# Noise margin required by array size and lifetime

> Let Gaussian node noise of rms $s$ be shaped by two poles with time constants $t_1$ and $t_2$. The one-sided crossing rate of a margin $M$ is then
>
> $$\nu=\frac{1}{2\pi\sqrt{t_1t_2}}\exp\left(-\frac{M^2}{2s^2}\right).\tag{1}$$
>
> Fewer than one expected crossing in $N$ cells during a time $Y$ requires
>
> $$M>s\sqrt{2\ln\frac{NY}{2\pi\sqrt{t_1t_2}}},\tag{2}$$
>
> where the argument of the logarithm is taken to exceed one.

**1. Beside "node noise": the premises.**

Let $v(t)$ be the noise voltage of one SRAM cell, measured from its stored operating point and counted positive toward the opposite logic state. Angle brackets denote ensemble averages, and a dot denotes a time derivative. Equations (1) and (2) rest on four premises.

- **P1, source.** The noise source is a Gaussian white voltage $w(t)$ with zero mean and $\langle w(t)w(t')\rangle=D\,\delta(t-t')$. The constant $D$ has the unit V² s.
- **P2, response.** The source drives two linear stages in cascade, with constant positive time constants. The second stage neither loads the first nor adds noise. The stages have been running since the remote past, so the noise is stationary, and they are not reset when $v$ becomes large.
- **P3, margin.** The margin $M>0$ is a fixed distance from the operating point to a threshold, measured on the same voltage scale as $v$. A crossing is a passage of $v$ upward through $M$.
- **P4, array.** Each of the $N$ cells has one such variable, with the same $D$, $t_1$, $t_2$ and $M$ throughout the time $Y$.

With $u$ the output of the first stage, P2 reads

$$t_1\dot u=-u+w,\qquad t_2\dot v=-v+u.\tag{3}$$

The two poles of the transfer function from $w$ to $v$ lie at the complex frequencies $-1/t_1$ and $-1/t_2$. The margin in units of the rms noise is written $z=M/s$.

**2. Beside "Gaussian": the slope is Gaussian too.**

A unit impulse in $w$ at time zero raises $u$ to $1/t_1$, after which $u=e^{-t/t_1}/t_1$. Passing this through the second stage gives the impulse response for $t\ge0$:

$$h(t)=\int_0^t\frac{e^{-(t-t')/t_2}}{t_2}\,\frac{e^{-t'/t_1}}{t_1}\,dt'=\frac{e^{-t/t_1}-e^{-t/t_2}}{t_1-t_2}.\tag{4}$$

For equal time constants the limit is $h=t\,e^{-t/t_1}/t_1^2$, and the formulas below are read as the corresponding limits. Superposition gives the voltage, and differentiation gives its slope:

$$v(t)=\int_{-\infty}^{t}h(t-t')\,w(t')\,dt',\qquad \dot v(t)=\int_{-\infty}^{t}\dot h(t-t')\,w(t')\,dt'.\tag{5}$$

Differentiating the upper limit would add a term $h(0)\,w(t)$, but this term vanishes because $h(0)=0$. The white source therefore does not appear unfiltered in the slope. Both quantities in (5) are linear in the Gaussian source, so they are jointly Gaussian with zero means. Two variances and one covariance then fix their joint distribution.

**3. Beside "rms $s$": three integrals.**

When two expressions of the form (5) are multiplied and averaged, the delta function of P1 removes one integration. What remains is $D$ times the integral of the product of the two kernels. Squaring (4) and integrating each exponential gives

$$s^2=D\int_0^\infty h^2\,dt=\frac{D}{(t_1-t_2)^2}\left[\frac{t_1}{2}+\frac{t_2}{2}-\frac{2t_1t_2}{t_1+t_2}\right]=\frac{D}{2(t_1+t_2)}.\tag{6}$$

The last step uses $(t_1+t_2)^2-4t_1t_2=(t_1-t_2)^2$. The same identity reduces the variance $\sigma^2=\langle\dot v^2\rangle$ of the slope:

$$\sigma^2=D\int_0^\infty\dot h^2\,dt=\frac{D}{(t_1-t_2)^2}\left[\frac{1}{2t_1}+\frac{1}{2t_2}-\frac{2}{t_1+t_2}\right]=\frac{D}{2t_1t_2(t_1+t_2)}.\tag{7}$$

The covariance is the integral of a total derivative,

$$\langle v\dot v\rangle=D\int_0^\infty h\dot h\,dt=\frac{D}{2}\Big[h^2\Big]_0^\infty=0,$$

since $h$ vanishes at both ends. Jointly Gaussian variables with zero covariance are independent. The joint density of the voltage $v$ and the slope $y=\dot v$ at one instant is thus a product:

$$p(v,y)=\frac{e^{-v^2/(2s^2)}}{\sqrt{2\pi}\,s}\;\frac{e^{-y^2/(2\sigma^2)}}{\sqrt{2\pi}\,\sigma}.\tag{8}$$

Dividing (7) by (6) cancels the source strength and leaves $\sigma/s=1/\sqrt{t_1t_2}$. This ratio brings the geometric mean of the time constants into (1), whereas their sum sets the variance.

**4. Beside "crossing rate": how a density becomes a count.**

By (3) the slope equals $(u-v)/t_2$. Both $u$ and $v$ are continuous in time, so $v$ has a continuous slope. Place a thin band of voltages between $M$ and $M+b$. A path that rises through the band with slope $y$ stays in it for a time $b/y$, to leading order in $b$. If that time is weighted by $y/b$, each upward passage contributes one, whatever its speed. The number of crossings in one cell during $Y$ is therefore

$$\lim_{b\to0}\frac1b\int_0^Y\dot v\;\Theta(\dot v)\;\chi_b(v)\,dt.$$

Here $\Theta$ is the unit step, which discards downward passages, and $\chi_b$ equals one inside the band and zero outside.

For a stationary Gaussian process with finite slope variance, Rice's theorem allows the average to be taken before the limit. Equation (7) shows that this condition is met. The average of the integrand is independent of time, so the time integral supplies a factor $Y$. The average of $\chi_b/b$ picks out the density at $v=M$. The expected count is then $\nu Y$, with

$$\nu=\int_0^\infty y\,p(M,y)\,dy.\tag{9}$$

The rate is an upward flux of probability through the threshold: the density found there, multiplied by the speed and summed over positive speeds.

**5. Beside "one-sided": the factor $2\pi$.**

Insert (8) into (9) and use $\int_0^\infty y\,e^{-y^2/(2\sigma^2)}\,dy=\sigma^2$. The result is

$$\nu=\frac{e^{-z^2/2}}{\sqrt{2\pi}\,s}\,\frac{\sigma}{\sqrt{2\pi}}=f_0\,e^{-z^2/2},\qquad f_0=\frac{\sigma}{2\pi s}=\frac{1}{2\pi\sqrt{t_1t_2}}.\tag{10}$$

This is (1). One factor $\sqrt{2\pi}$ comes from the normalisation of the voltage density, and the other from the average over positive slopes. Setting the level to zero shows that $f_0$ is the mean rate of upward passages through the operating point.

Downward passages through $M$ have the same rate, because (8) is even in $y$. They are the returns from excursions that have already been counted, and they are not added. A second threshold at $-M$ is a different matter, because it is reached by different excursions. Since (8) is also even in $v$, outward passages through the two thresholds together have the rate $2\nu$.

**6. Beside "two poles": why one is not enough.**

The rate can also be found from samples of $v$ taken a time $\tau>0$ apart. Their correlation coefficient follows from (4) and (6):

$$\rho(\tau)=\frac{D}{s^2}\int_0^\infty h(t)\,h(t+\tau)\,dt=\frac{t_1e^{-\tau/t_1}-t_2e^{-\tau/t_2}}{t_1-t_2}=1-\frac{\tau^2}{2t_1t_2}+O(\tau^3).\tag{11}$$

The terms linear in $\tau$ cancel between the two exponentials.

Consider two jointly Gaussian variables with zero means, unit variances and correlation $r$. By Plackett's identity, the probability that both exceed $z$ has a derivative with respect to $r$ equal to their joint density at $(z,z)$. That density is $e^{-z^2/(1+r)}/(2\pi\sqrt{1-r^2})$. At $r=1$ the two variables coincide, and the probability that both exceed $z$ is the probability that the second does. Integrating from $\rho$ to 1 therefore gives the probability $P_\tau$ that the second sample lies above the margin while the first lies below it. With $r=\cos\theta$,

$$P_\tau=\frac{1}{2\pi}\int_0^{\arccos\rho}\exp\left(-\frac{z^2}{1+\cos\theta}\right)d\theta.\tag{12}$$

As $\tau\to0$ the range of integration shrinks and the integrand tends to $e^{-z^2/2}$. Comparing (11) with $\cos\theta=1-\theta^2/2+\dots$ shows that the upper limit approaches $\tau/\sqrt{t_1t_2}$. Hence $P_\tau/\tau$ tends to (10), which confirms the rate by a second route.

With a single pole, $t_2=0$, the correlation is $e^{-\tau/t_1}$ and keeps its linear term. The upper limit in (12) then approaches $\sqrt{2\tau/t_1}$, and $P_\tau/\tau$ grows without bound as $\tau^{-1/2}$. A continuous path that lies below $M$ at one sample and above it at the next has crossed in between, so the mean crossing rate is infinite. The second pole is what makes the count finite.

**7. Beside the exponential: a rate differs from a tail probability.**

The probability of finding one cell above its margin at a given instant is

$$Q(z)=\int_z^\infty\frac{e^{-x^2/2}}{\sqrt{2\pi}}\,dx<\int_z^\infty\frac{x}{z}\,\frac{e^{-x^2/2}}{\sqrt{2\pi}}\,dx=\frac{e^{-z^2/2}}{z\sqrt{2\pi}}.$$

The inequality holds because $x/z>1$ inside the range of integration. During $Y$ the cell spends an expected time $YQ$ above the margin and starts an expected number $Y\nu$ of excursions. The ratio of the two defines the mean duration of an excursion:

$$t_e=\frac{Q(z)}{\nu}<\frac{\sqrt{2\pi t_1t_2}}{z}.\tag{13}$$

A criterion of the form $NQ<1$ limits the expected number of cells above the margin in one snapshot of the array. The expected number of crossings during the lifetime is $NY\nu=NQ\,Y/t_e$, which is the snapshot number multiplied by $Y/t_e$.

**8. Beside "$N$ cells during a time $Y$": no independence is needed.**

The total count is the sum of the counts of the individual cells. The expectation of a sum is the sum of the expectations, whether or not the terms are correlated. By P4 each cell contributes $\nu Y$, so the expected total is

$$n=NY\nu=A\,e^{-z^2/2},\qquad A=NYf_0.\tag{14}$$

The pure number $A$ is the expected number of upward passages through the operating point, summed over the array and its lifetime. Equation (14) holds even if all cells share one noise source, and even if the crossings of a cell come in clusters. Array size and lifetime enter through their product, so doubling either has the same effect.

**9. Beside the inequality: solving for the margin.**

Let $\varepsilon$ be the permitted expected count, with $0<\varepsilon<A$. The logarithm is an increasing function, so $n<\varepsilon$ is equivalent to $\ln A-z^2/2<\ln\varepsilon$, that is, to $z^2>2\ln(A/\varepsilon)$. Since $z$ is positive, this is equivalent to

$$M>M_\varepsilon=s\,z_\varepsilon,\qquad z_\varepsilon=\sqrt{2\ln\frac{A}{\varepsilon}}.\tag{15}$$

Setting $\varepsilon=1$ and inserting $f_0$ from (10) gives (2). Under P1 to P4 the condition is both necessary and sufficient for fewer than one expected crossing. If instead $A\le\varepsilon$, equation (14) gives $n<\varepsilon$ for every positive margin. This accounts for the restriction on the argument of the logarithm.

**10. Beside "fewer than one expected crossing": what follows for the stored bits.**

Let $P_{\rm reach}$ be the probability that at least one cell is at or above its margin at some moment during $Y$. For this to happen, either a cell starts there or a crossing occurs. The first event has a probability of at most $NQ$, by the union bound. The second has a probability of at most $n$, by Markov's inequality applied to the non-negative count. With (13),

$$P_{\rm reach}\le NQ+n=n\left(1+\frac{t_e}{Y}\right).\tag{16}$$

A statement about data needs one more premise.

- **P5, retention.** A cell keeps its bit as long as $v$ has stayed below $M$, and (3) describes the cell up to the first moment at which $v$ reaches $M$.

Under P5 the cell and the linear model follow the same path up to that moment, so the loss of a bit implies that the linear model has reached the margin. The probability of losing any bit is then at most $P_{\rm reach}$, and (15) keeps it below $\varepsilon(1+t_e/Y)$.

For $\varepsilon=1$ this bound exceeds one and guarantees nothing. A small probability of loss is secured by using (15) with a small $\varepsilon$. Premise P5 leaves open whether a given crossing destroys the bit, so $n$ counts crossings and not lost bits. As a condition on data loss, (15) is sufficient.

**11. Beside the logarithm: what moves the requirement.**

Multiply $A/\varepsilon$ by a factor $\kappa>1$, through more cells, a longer life or a stricter target, with $s$ held fixed. By (15) the required margin becomes $M_\varepsilon'$, with

$$M_\varepsilon'^{\,2}=M_\varepsilon^2+2s^2\ln\kappa,\qquad M_\varepsilon'-M_\varepsilon<\frac{s\ln\kappa}{z_\varepsilon}.\tag{17}$$

The inequality follows on dividing the difference of the squares by $M_\varepsilon'+M_\varepsilon$, which exceeds $2M_\varepsilon$. The two thresholds of comment 5 correspond to $\kappa=2$, and so do two monitored nodes of equal noise and margin in each cell.

The rms noise stands outside the logarithm, so at fixed time constants the required margin is proportional to $s$. Differentiating the logarithm of (14) gives the response of the count:

$$\frac{\partial\ln n}{\partial\ln M}=-z^2,\qquad\frac{\partial\ln n}{\partial\ln s}=z^2.$$

A small relative change in margin or noise is thus amplified by $z^2$ in the count, while the same relative change in $N$ or $Y$ passes into it with a factor of one.

**12. Beside "a margin $M$": unequal cells.**

Relax P4 so that cell $j$ has its own fixed margin $M_j>0$, with $s$ and $f_0$ still common to all cells. The argument of comment 8 gives $n=Yf_0\sum_j e^{-M_j^2/(2s^2)}$. The largest term belongs to the smallest margin, $M_{\min}$. The sum is at least that term and at most $N$ times that term:

$$Yf_0\,e^{-M_{\min}^2/(2s^2)}\le n\le NYf_0\,e^{-M_{\min}^2/(2s^2)}.\tag{18}$$

Take $Yf_0>\varepsilon$. For $n<\varepsilon$ it is then necessary that the weakest cell satisfy (15) evaluated for one cell. It is sufficient that the weakest cell satisfy (15) evaluated for $N$ cells. These two values bracket the requirement on $M_{\min}$ for any distribution of the margins.

**13. Beside $s$ once more: a thermal source.**

Model the storage node as a capacitance $C$ held at its operating point by a linear conductance $g$ in equilibrium at temperature $T$. By the classical Johnson–Nyquist theorem the conductance supplies a white noise current $i$ with $\langle i(t)i(t')\rangle=2k_BTg\,\delta(t-t')$, where $k_B$ is Boltzmann's constant. This corresponds to a one-sided spectral density of $4k_BTg$ per unit frequency.

The charge balance $C\dot u=-gu+i$ is the first equation of (3), with $t_1=C/g$ and $w=i/g$. Hence $D=2k_BT/g$. Let the second stage represent the lag with which the opposite inverter responds to the node. Equation (6) becomes

$$s^2=\frac{k_BT}{g(t_1+t_2)}=\frac{k_BT}{C}\,\frac{t_1}{t_1+t_2}.\tag{19}$$

For $t_2\to0$ this reduces to the equipartition value $k_BT/C$ of the node itself. Inserting (19) into (15) turns the margin condition into a condition on the capacitance:

$$C>\frac{2k_BT}{M^2}\,\frac{t_1}{t_1+t_2}\,\ln\frac{A}{\varepsilon}.\tag{20}$$

The right side is independent of $C$ when $M$ and both time constants are held fixed, which means that $g$ is scaled in proportion to $C$.

**14. Beside the whole statement: a near-threshold array in numbers.**

Take an array of $N$ = 10⁸ cells at a supply of 0.4 V and a temperature of 358 K. It is to hold its data for 10 years, so that $Y$ = 3.16 × 10⁸ s. The cell is the model of comment 13, with an assumed capacitance $C$ = 0.2 fF, an assumed conductance $g$ = 200 nS and an assumed lag $t_2$ = 0.25 ns. All results below belong to this model.

The first time constant is $t_1=C/g$ = 1 ns. The node noise $\sqrt{k_BT/C}$ is 4.97 mV, and the second pole reduces it to $s$ = 4.45 mV by (19). Equation (10) gives $f_0$ = 318 MHz, and (14) gives $A$ = 1.00 × 10²⁵. The required margins follow from (15), with $A$ doubled in the case of two thresholds.

| Case | $A/\varepsilon$ | $z_\varepsilon$ | $M_\varepsilon$ (mV) | Share of supply (%) |
|---|---|---|---|---|
| One cell, $\varepsilon=1$ | 1.00 × 10¹⁷ | 8.85 | 39.3 | 9.84 |
| Array, $\varepsilon=1$ | 1.00 × 10²⁵ | 10.7 | 47.7 | 11.9 |
| Array, two thresholds, $\varepsilon=1$ | 2.01 × 10²⁵ | 10.8 | 48.0 | 12.0 |
| Array, $\varepsilon$ = 0.001 | 1.00 × 10²⁸ | 11.4 | 50.5 | 12.6 |

The second row is the result (2): fewer than one expected crossing requires a margin above 47.7 mV, or 10.7 times the rms noise. At that margin the amplification factor $z^2$ of comment 11 is 115. The snapshot criterion of comment 7 would be met by any margin above 25.0 mV, but at that value (14) gives 1.5 × 10¹⁸ expected crossings during the lifetime.

At the margin of the last row an excursion lasts $t_e$ = 0.110 ns on average, so the term $t_e/Y$ in (16) is 3.5 × 10⁻¹⁹. Under P5, raising the margin by 2.8 mV above the value from (2) therefore limits the probability of losing any bit to 0.001, apart from that relative correction.

The step from the count (14) to the margin (15) amounts to finding where the count falls to $\varepsilon$; the plot shows this count against $M$ for the array and for one cell, together with the snapshot number $NQ$, at $s$ = 4.45 mV, $f_0$ = 318 MHz and a lifetime of 10 years. The snapshot number falls to one at 25.0 mV, but the lifetime count does so only at 39.3 mV for one cell and at 47.7 mV for the array. The array's curve is so steep there that it reaches $\varepsilon$ = 0.001 already at 50.5 mV.

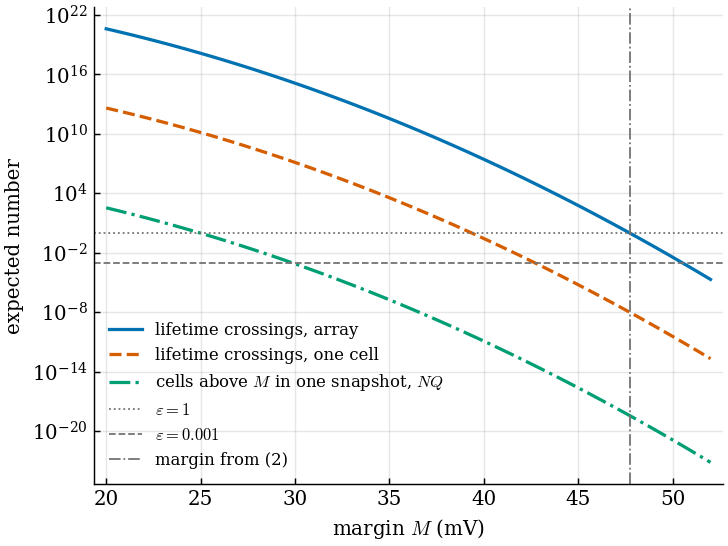

Finally, assume that the cell offers a margin equal to a fraction 0.1 of the supply, which is 40 mV. A single cell then has 0.27 expected crossings in its lifetime and satisfies (2) with $N=1$. The array has 2.7 × 10⁷ expected crossings and violates (2). To reach $\varepsilon$ = 0.001 with this margin and the same time constants, (20) requires the node capacitance to rise from 0.2 fF to more than 0.319 fF.